# Overlay shift from an asymmetric bottom grating

**Lecturer:** Two gratings of pitch $P$ lie one above the other, separated by a thick oxide. We collect the orders $+1$ and $-1$ and read the overlay $e$ of the top grating relative to the bottom one from their intensity difference. The true overlay is zero, but the bottom grating is asymmetric. The stack is measured at a phase $\beta$ = 90° and again at $\beta$ = 30°. If one thing about this measurement changes, which way does the reading move, and how far?

**Student:** What exactly is $\beta$?

**Lecturer:** The phase of the top amplitude minus that of the bottom one, for aligned and symmetric gratings. The path through the oxide contributes to it, so the wavelength can change it. Each order is the sum of one amplitude from each grating:

$$\text{top: } A\,e^{i\beta\pm i\varphi},\qquad \text{bottom: } B(1\pm u\pm iv),\qquad \varphi=\frac{2\pi e}{P}.$$

Here $A,B>0$, $u$ and $v$ are real and small, and the orders are labelled so that a positive $e$ gives order $+1$ the phase $+\varphi$. We keep $0<\beta<180^\circ$ and write $r=B/A$. When $\beta$ changes, the model holds $A$, $B$, $u$ and $v$ fixed.

**Student:** And the reading?

**Lecturer:** Squaring the two sums and subtracting gives

$$\Delta I=I_+-I_-=4B^2u+4AB\left[(u\cos\beta+v\sin\beta)\cos\varphi-\sin\beta\sin\varphi\right].$$

For a symmetric bottom grating and small $\varphi$ this is $\Delta I=Ke$, with

$$K=-\frac{8\pi AB\sin\beta}{P}.$$

The reading is defined as $e_\text{app}=\Delta I/K$, with $K$ taken at the actual $\beta$ and the actual amplitudes. To first order in $\varphi$, $u$ and $v$,

$$e_\text{app}=e-\frac{P}{2\pi}\left[v+uF(\beta)\right],\qquad F(\beta)=\cot\beta+\frac{r}{\sin\beta}.$$

**Student:** You dropped terms. How do I know they don't matter here?

**Lecturer:** Put $e=0$ in the full $\Delta I$. Then $\cos\varphi=1$ and $\sin\varphi=0$, and what remains is already linear in $u$ and $v$. For zero true overlay nothing has been dropped.

Let the pitch be 600 nm, and take the assumed values $u$ = 0.01, $v$ = 0.02 and $r$ = 0.5. All readings below belong to this model.

## Change 1: from the first phase to the second

**Student:** At 30° the sine is half as large, so the slope $K$ is halved. Then every error doubles, doesn't it?

**Lecturer:** Check the three error signals in $\Delta I$ separately:

- The $v$ signal, $4ABv\sin\beta$, shrinks along with $K$. Its share of the reading stays put.
- The imbalance of the bottom grating's own intensities, $4B^2u$, doesn't contain $\beta$. Its share doubles.
- The interference signal of $u$, $4ABu\cos\beta$, is zero at 90° and positive at 30°. Its share is new.

**Student:** So for positive $u$ the reading becomes more negative, but not by simple doubling.

**Lecturer:** Yes. Now the size. $F$ goes from $r$ to $\sqrt3+2r$, so the reading changes by

$$-\frac{P}{2\pi}\,u\,(\sqrt3+r).$$

That is -2.131 nm. The reading goes from -2.387 nm to -4.519 nm, although neither grating has moved.

## Change 2: double $v$

**Student:** More asymmetry, so the two readings should drift further apart.

**Lecturer:** That depends on which part of the asymmetry grows. To first order, $1\pm iv=e^{\pm iv}$. This is the phase pattern of a bottom grating displaced by $Pv/2\pi$. Such a displacement reduces the overlay of the top grating relative to the bottom one by the same length, whatever $\beta$ is.

**Student:** Then both readings fall equally, and their gap stays.

**Lecturer:** By calculation, each changes by -1.910 nm. They become -4.297 nm and -6.429 nm, and their gap is the same as before.

## Change 3: reverse the sign of $u$

**Student:** If the asymmetry is reversed, the error should simply change sign.

**Lecturer:** It would if $u$ and $v$ both changed sign. Here $v$ keeps its sign. The $v$ part remains negative while the $u$ part turns positive, so both readings rise. The rise is twice the old $u$ part:

$$+\frac{P}{\pi}\,uF(\beta),$$

where $u$ is the old, positive value. Since $F$ is larger at 30°, the rise is larger there.

**Student:** Could a reading cross zero?

**Lecturer:** It does so if $uF>v$. At 90° the product $uF$ is 0.00500, below $v$. At 30° it is 0.0273, above $v$. The first reading should therefore stay negative and the second should turn positive. The calculation gives -1.432 nm and 0.699 nm.

## Change 4: halve the bottom amplitude

**Student:** Now $B$ is halved with $A$ fixed. The faulty grating contributes half the amplitude, so the whole error is halved.

**Lecturer:** The slope $K$ contains $B$ too. Compare the signals again. Both interference signals, from $v$ and from $u\cos\beta$, are proportional to $AB$, as $K$ is. Their shares don't change. The intensity imbalance goes as $B^2$, so its share is halved.

**Student:** So the readings move towards zero, but by less than half.

**Lecturer:** And the step is

$$+\frac{P}{2\pi}\,\frac{ur}{2\sin\beta},$$

with $r$ the old ratio. It is twice as large at 30° as at 90°. In numbers, the steps are 0.239 nm at 90° and 0.477 nm at 30°.

**Student:** But the $u$ part alone is halved?

**Lecturer:** At 90° it is, because there $F=r$. At 30° the term $\cot\beta$ survives, and the $u$ part keeps 81.7 percent of its size.

## Change 5: let the phase drift

**Student:** Suppose $\beta$ falls by 5° from each setting. The drift is the same, so I'd expect the same change in the reading.

**Lecturer:** Look at the slope of $F$:

$$\frac{dF}{d\beta}=-\frac{1+r\cos\beta}{\sin^2\beta}.$$

For $r<1$ it is negative, so a falling $\beta$ raises $F$ and lowers the reading. The magnitude of the slope is 1 at 90° and $4+2\sqrt3\,r$ at 30°. The second setting is more sensitive by a factor of 5.73.

**Student:** Then I can multiply the slope by the drift in radians and be done.

**Lecturer:** That gives estimates of -0.083 nm and -0.478 nm. The second derivative tells you on which side they err:

$$\frac{d^2F}{d\beta^2}=\frac{r}{\sin\beta}+\frac{2\cos\beta\,(1+r\cos\beta)}{\sin^3\beta}.$$

It is positive for $0<\beta\le90^\circ$, so $F$ lies above its tangent and the readings must fall further than estimated. Inserting the new phases in $F$ gives changes of -0.085 nm and -0.569 nm.

## Change 6: choose a better phase

**Student:** You've shown me that 90° is better than 30°. So 90° must be the best choice, since the sine is largest there.

**Lecturer:** The largest sine gives the largest slope $K$ for given amplitudes. Removing the $u$ error is a different condition. At 90° the intensity imbalance $4B^2u$ is still there. To cancel it, the interference signal $4ABu\cos\beta$ must have the opposite sign, so $\beta$ has to exceed 90°.

**Student:** And the two cancel when $B+A\cos\beta=0$.

**Lecturer:** Which means

$$\cos\beta=-r,\qquad r<1.$$

For our ratio this is $\beta$ = 120.0°. Moving there from 30° should raise the reading by the full $u$ part, $PuF/2\pi$ with $F$ taken at 30°. That is a rise of 2.609 nm, to -1.910 nm.

**Student:** That still isn't zero.

**Lecturer:** What remains is the $v$ part, which no choice of $\beta$ removes in this model.

The curves for the two signs of $u$ cross at $\beta$ = 120.0°, where both readings equal the $v$ part, and they spread far apart towards small $\beta$. Plotted is the reading for zero true overlay against $\beta$, with $P$ = 600 nm, $v$ = 0.02 and $r$ = 0.5 held fixed and $u$ equal to 0.01 in the starting state.

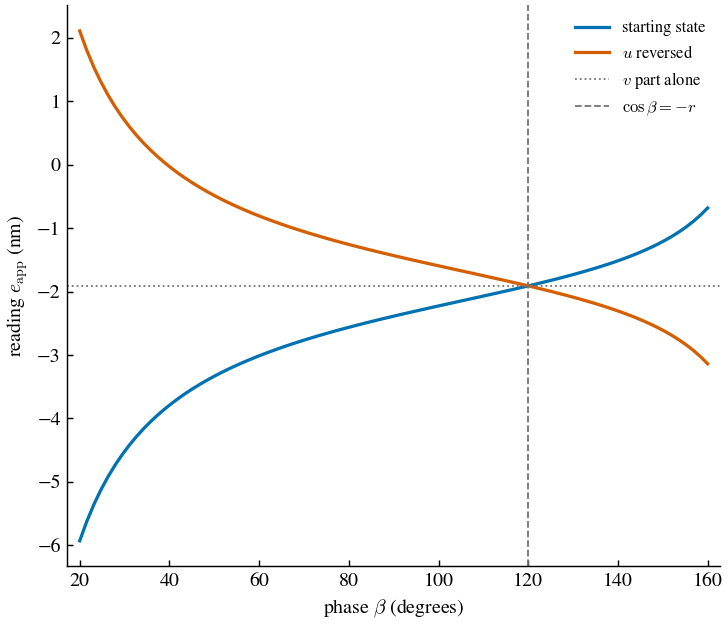

## The readings side by side

Each row changes one thing from the starting state. Readings are in nm, for zero true overlay.

| Condition | Set at 90° | Set at 30° |
|---|---:|---:|
| Starting state | -2.387 | -4.519 |
| $v$ doubled | -4.297 | -6.429 |
| $u$ reversed | -1.432 | 0.699 |
| $B$ halved | -2.149 | -4.041 |
| $\beta$ lowered by 5° | -2.473 | -5.087 |

**Student:** Then I'll measure at both phases and solve for everything. Two readings should settle the true overlay.

**Lecturer:** Subtract the two readings, calling the phases $\beta_1$ and $\beta_2$:

$$e_\text{app}(\beta_2)-e_\text{app}(\beta_1)=-\frac{P}{2\pi}\,u\left[F(\beta_2)-F(\beta_1)\right].$$

If $r$ and the phases are known, the gap gives you $u$, and you can correct for the $u$ part. But $e$ and $v$ have both dropped out of the gap. In each reading they enter through the same combination,

$$e-\frac{Pv}{2\pi}.$$

**Student:** So a third phase wouldn't separate them either.

**Lecturer:** No. With $v$ fixed, a third phase returns the same combination. To find $e$ itself you need $v$ from independent information about the bottom grating.